# Is the patch pinched off? Working backwards from potential readings

An Au contact on n-type GaAs contains one flat circular Al inclusion, 50 nm across. In the model, the barrier for electrons is uniform under the Au and lower by $qD$ under the Al. The task is to infer $D$, the band bending and the donor density from readings, and then to decide whether the low barrier is open to electrons on the patch axis.

## The readings

The values below are made for this exercise. They stand for the output of an electrostatic study of the junction at 300 K and are rounded as data are. The ± entries are standard deviations, and the errors are taken as independent.

| Quantity | Reading |
|---|---|
| Patch radius $R$ | 25 ± 1 nm |
| Depletion width far from the patch, zero bias, $W_1$ | 337 ± 2 nm |
| Depletion width far from the patch, reverse bias $V_2$ = 2 V, $W_2$ | 631 ± 3 nm |
| Dip $\delta_1$ at depth $z_1$ = 10 ± 0.5 nm | 101 ± 2 mV |
| Dip $\delta_2$ at depth $z_2$ = 30 ± 0.5 nm | 37 ± 2 mV |

The dip at depth $z$ is the electron potential energy far from the patch minus that on the patch axis at the same depth, divided by the elementary charge $q>0$. Both dips are read at zero bias. The second one is held back for a check.

## Step 1: build the forward model

Let $z$ be the depth below the metal and $\rho$ the distance from the patch axis. The electron potential energy is $q\,u(\rho,z)$, measured from the conduction band edge in the neutral bulk. An increase of $u$ is therefore a hill for electrons.

The premises are:

- The donors have uniform density $N$ and are fully ionised. The region $0<z<W$ holds no mobile charge.
- The patch leaves this space charge unchanged, and $W\gg R$.
- The patch is isolated, its edge is sharp, and image forces are left out.

Far from the patch, Poisson's equation reads $u''=qN/\varepsilon$, where $\varepsilon$ is the permittivity of the semiconductor. With $u=u'=0$ at $z=W$ and $u=V_b$ at $z=0$,

$$u_0(z)=V_b\left(1-\frac zW\right)^2,\qquad W^2=\frac{2\varepsilon V_b}{qN}.$$

Here $V_b$ is the band bending far from the patch.

**Predict:** The patch changes the boundary value at the metal but not the charge. Which equation does its contribution $v=u-u_0$ obey?

It obeys Laplace's equation, because the donor charge is already contained in $u_0$. In the half-space $z>0$ we take the solution that vanishes at infinity, with $v=-D$ on the disc and $v=0$ on the rest of the metal plane. Poisson's integral for a half-space gives, on the axis,

$$v(0,z)=-D\int_0^R\frac{z\,\rho\,d\rho}{(\rho^2+z^2)^{3/2}}=-D\,(1-c),\qquad c=\frac{z}{\sqrt{z^2+R^2}}.$$

The number $c$ runs from 0 at the metal towards 1 far below it. The full profile on the axis is

$$u(0,z)=V_b\left(1-\frac zW\right)^2-D\left(1-\frac{z}{\sqrt{z^2+R^2}}\right).$$

## Step 2: find the pinch-off criterion

An electron entering the semiconductor at the patch centre starts at $u=V_b-D$. Two slopes compete there. The band bending pulls the energy down with depth, while the higher barrier around the patch pushes it up.

**Predict:** What are the two slopes at $z=0$?

Differentiating the profile gives

$$\left.\frac{\partial u}{\partial z}\right|_{\rho=0,\,z=0}=\frac DR-\frac{2V_b}{W}.$$

We call the patch pinched off when this slope is positive, so that the energy on the axis rises on entering the semiconductor. This is the condition

$$\boxed{\frac{D}{V_b}>\frac{2R}{W}}\qquad\text{or}\qquad P\equiv\frac{DW}{2RV_b}>1.$$

The inverse problem now has a clear target: the number $P$ and its error.

## Step 3: infer the band bending and the doping

A reverse bias $V_2$ raises the band bending from $V_b$ to $V_b+V_2$. Since $W^2$ is proportional to the band bending,

$$\frac{W_2^2}{W_1^2}=\frac{V_b+V_2}{V_b}.$$

**Pause:** Solve for $V_b$ before you read on. Do you need the permittivity?

You don't, because it cancels in the ratio:

$$V_b=\frac{V_2W_1^2}{W_2^2-W_1^2}.$$

The readings give $V_b$ = 0.798 V. The donor density does need the permittivity. Subtracting the two equations for $W^2$ gives

$$N=\frac{2\varepsilon V_2}{q\,(W_2^2-W_1^2)}.$$

With the static dielectric constant 12.87 of GaAs (compiled value, Rakita 2019), $N$ = 1.00 × 10¹⁶ cm$^{-3}$.

## Step 4: infer the barrier lowering

The dip is $-v(0,z)$, so the first reading gives

$$D=\frac{\delta_1}{1-c_1},\qquad c_1=\frac{z_1}{\sqrt{z_1^2+R^2}}.$$

**Predict:** Is $D$ larger or smaller than the reading $\delta_1$?

It is larger, because $0<1-c_1<1$: the dip fades with depth. Here $c_1$ = 0.371 and $D$ = 161 mV.

The premise on length scales can now be checked. The radius is less than a tenth of $W_1$. At $z=W_1$, the patch term has faded to 0.44 mV, which is below the error of a dip reading.

## Step 5: give the central verdict

Compare the two sides of the criterion:

- $D/V_b$ = 0.201
- $2R/W_1$ = 0.148

The first is larger, and $P$ = 1.36. The central values describe a pinched-off patch.

**Predict:** The energy on the axis first rises. Where does it stop rising?

Set the slope at $z=sR$ to zero and divide by $D/R$:

$$\frac{1}{(1+s^2)^{3/2}}=\frac1P\left(1-\frac{sR}{W_1}\right).$$

The numerical root $s$ = 0.507 puts a local maximum at a depth of 12.7 nm. It lies 13.7 mV above the energy at the patch centre. An electron moving along the axis thus meets a barrier lowered by 147 mV relative to the surrounding contact, instead of the full 161 mV.

On the patch axis the electron energy first rises with depth, whereas far from the patch it falls from the metal onwards. The plot shows both profiles at zero bias, with $R$ = 25 nm, $W_1$ = 337 nm and the inferred values $V_b$ = 0.798 V and $D$ = 161 mV. Beyond the maximum the axis profile falls too, and the gap between the curves, which is the dip, closes with depth.

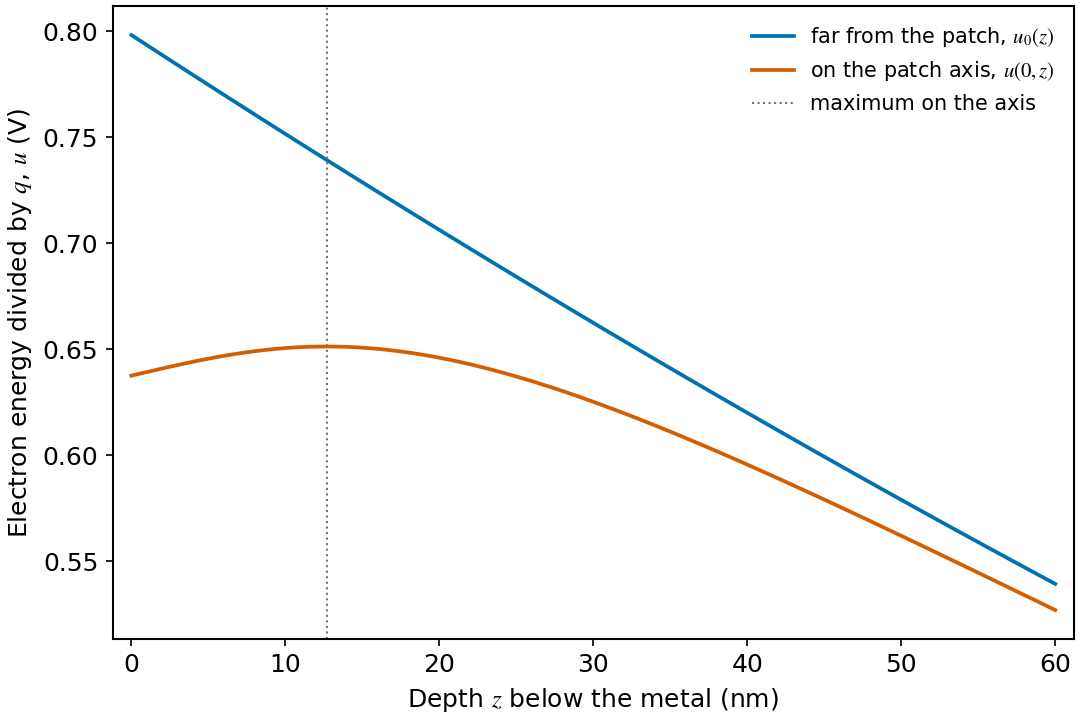

## Step 6: carry the errors through

The verdict needs $P-1$ to be large compared with the error of $P$. It is tempting to find the errors of $D$, $V_b$, $W_1$ and $R$ and to add their relative squares.

**Pause:** Why would that be wrong here?

The inferred quantities share readings. The radius enters $P$ directly and again through $D$, and $W_1$ enters directly and again through $V_b$. The safe route is to write $P$ in terms of the raw readings:

$$P=\frac{\delta_1\,(W_2^2-W_1^2)}{2R\,(1-c_1)\,V_2W_1}.$$

First we need the response of $1-c$ to depth and radius. From the definition of $c$,

$$\frac{\partial c}{\partial\ln z}=c\,(1-c^2),\qquad \frac{\partial c}{\partial\ln R}=-c\,(1-c^2).$$

Dividing by $1-c$ leaves a compact coefficient:

$$d\ln(1-c)=h\,(d\ln R-d\ln z),\qquad h=c\,(1+c).$$

For the widths, define $b=W_2^2/(W_2^2-W_1^2)$. Then

$$d\ln V_b=2b\,(d\ln W_1-d\ln W_2).$$

**Predict:** With $h_1=c_1(1+c_1)$, do the two effects of the radius on $P$ add or cancel?

They add. A larger radius lowers $1/R$, and it also lowers the $D$ inferred from a given dip. The result is

$$d\ln P=d\ln\delta_1+h_1\,d\ln z_1-(1+h_1)\,d\ln R-(2b-1)\,d\ln W_1+2b\,d\ln W_2.$$

The bias $V_2$ is taken as set without error. To first order, each coefficient times the relative error of its reading gives one contribution:

| Reading | Coefficient | Contribution to the relative error of $P$ |
|---|---|---|
| $\delta_1$ | 1 | 2.0 % |
| $z_1$ | 0.509 | 2.5 % |
| $R$ | −1.51 | 6.0 % |
| $W_1$ | −1.80 | 1.1 % |
| $W_2$ | 2.80 | 1.3 % |

Independent contributions add in squares, which gives a relative error of 7.1 %. Hence

$P$ = 1.36 ± 0.10.

The distance from the threshold is 3.7 standard deviations. The radius alone supplies more than half of the variance, so a better value of $R$ is the most useful new reading.

The same differentials give the errors of the model parameters:

| Parameter | Inferred value |
|---|---|
| $V_b$ | 0.798 ± 0.017 V |
| $D$ | 161 ± 6 mV |
| $N$ | 1.00 × 10¹⁶ cm$^{-3}$, relative error 1.4 % |

For $D$ the terms are $d\ln D=d\ln\delta_1+h_1(d\ln z_1-d\ln R)$. For $N$ they are $d\ln N=2(b-1)\,d\ln W_1-2b\,d\ln W_2$.

## Step 7: use the reading that was held back

The second dip has played no part so far. The ratio of the dips contains neither $D$ nor $V_b$:

$$\frac{\delta_2}{\delta_1}=\frac{1-c_2}{1-c_1}.$$

**Predict:** What can this ratio tell you?

It yields the radius. Its logarithmic slope with respect to $R$ is $h_2-h_1$, where $h_2=c_2(1+c_2)$. Since $z_2>z_1$ implies $c_2>c_1$, this slope is positive, and one measured ratio fits at most one radius. Solving numerically gives $R$ = 24.8 nm.

The error follows from the differential of the ratio:

$$(h_2-h_1)\,d\ln R=d\ln\delta_2-d\ln\delta_1+h_2\,d\ln z_2-h_1\,d\ln z_1.$$

With $h_1$ and $h_2$ taken at the fitted radius, the standard deviation is 2.0 nm. The fitted radius agrees with the direct reading within this error, so the two dips are consistent with the model's disc. The direct reading has the smaller error, and we keep it for $P$.

## Step 8: predict the bias that removes the pinch-off

Let a reverse bias $V$ act, with $D$ and $R$ unchanged.

**Predict:** Does reverse bias strengthen or weaken the pinch-off?

The band bending becomes $V_b+V$, and the width grows as its square root. The slope $2(V_b+V)/W$ therefore also grows as the square root, while the opposing slope $D/R$ stays fixed. The pinch-off weakens:

$$P(V)=\frac{P}{\sqrt{1+V/V_b}}.$$

Setting $P(V^*)=1$ gives

$$V^*=V_b\,(P^2-1).$$

The inferred value is $V^*$ = 0.67 V. Above this reverse bias, the energy on the axis falls on entering the semiconductor.

**Pause:** Will the relative error of $V^*$ be smaller or larger than that of $P$?

Write $V^*=V_c-V_b$, where $V_c=V_bP^2$ is the band bending at the threshold. Since $d\ln V_c=2\,d\ln P+d\ln V_b$, collecting the terms for each reading gives

$$\begin{aligned}dV^*={}&2V_c\left[d\ln\delta_1+h_1\,d\ln z_1-(1+h_1)\,d\ln R\right]\\&-2\left[(b-1)V_c+bV_b\right]d\ln W_1+2b\,(V_c+V_b)\,d\ln W_2.\end{aligned}$$

Adding the independent terms in squares gives

$V^*$ = 0.67 ± 0.20 V.

The relative error is 30 %, larger than that of $P$. Two things cause the growth: $P$ is squared, and $V_b$ is then subtracted from $V_c$.

## Check yourself

**A second junction has twice the donor density, with the same $D$, $V_b$ and $R$. Is its patch pinched off?**

The width scales as $N^{-1/2}$, so $P$ is divided by $\sqrt2$. This gives 0.96 ± 0.07. The central value lies below 1, but by less than one standard deviation. The readings therefore favour an open patch without settling the question.

**Which readings could you drop if you wanted $D$ alone?**

Both depletion widths. The barrier lowering follows from one dip, its depth and the radius. The widths are needed to compare the slope $D/R$ with the slope $2V_b/W$, and that comparison decides the pinch-off.